# How to read a bound-level plot: up and down are not mirror images

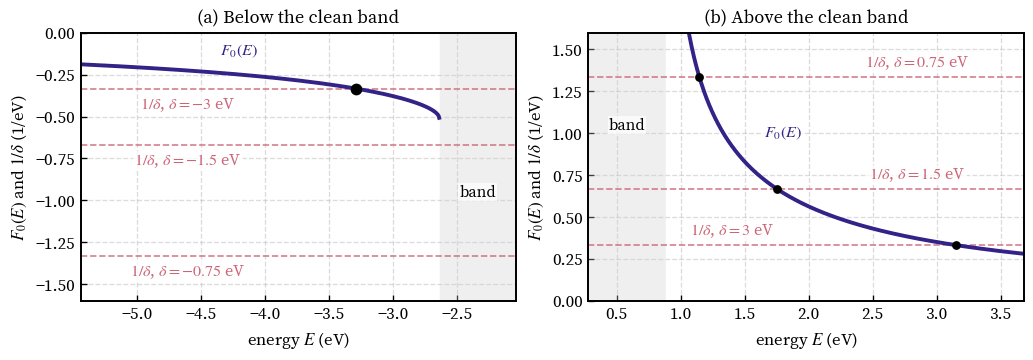

Replace one atom in a crystal by an atom whose level lies $\delta$ higher or lower. Does a state split off from the band? Many expect equal shifts up and down to do equal things. This plot lets you check. It is calculated for an fcc lattice with one orbital per atom and hopping between nearest neighbours only, a rough model of copper d states; $\delta=1.5$ eV stands for a nickel atom.

## Look for crossings

The dark blue curve belongs to the host alone. $F_0(E)$ is the average of $1/(E-e_{\mathbf k})$ over all band energies $e_{\mathbf k}$. The dashed lines belong to the impurity. Outside the grey band, a bound level exists where

$$F_0(E)=\frac{1}{\delta}.$$

Each black dot is such a solution, and its horizontal position is the level's energy. Because the height is $1/\delta$, the *weakest* impurities have the lines farthest from zero.

Now count dots. The same three strengths appear in both panels, but only one of them binds below the band. For that strength, compare how far each dot lies from its grey edge: the upper level has split off more than three times as far as the lower one.

## Look at how the curve meets the band

In panel (a) the curve stops at the band edge at a finite height. Lines below that endpoint are never met. Read the height and take its reciprocal: a downward shift must exceed about 2 eV to bind a state. Weaker ones only reshape the states within the band.

In panel (b) the curve leaves through the top of the frame. In this model it keeps rising without limit as $E$ approaches the band, so every upward shift binds a state, however small.

The difference comes from how many states crowd at each edge. The band bottom is reached at a single wavevector, and the few states near it give a finite average. The top is reached along whole lines of wavevectors, and their contributions add up to a divergence. Those lines are flat because hopping stops at nearest neighbours; longer-range hopping would generally bend them and bring back a threshold, though possibly a small one.

The uppermost line in panel (b) gives the sharpest test. Find its $\delta$ on the energy axis, where the impurity's own level would sit without hopping (the host level is at zero). That place is inside the grey band, yet the dot is outside. An atomic level need not clear the band for a bound state to form.

So with any plot of this type, first follow the curve to the band edge. If it ends at a finite height, the reciprocal is the smallest shift that binds. If it diverges, there is no smallest shift. Check each edge separately.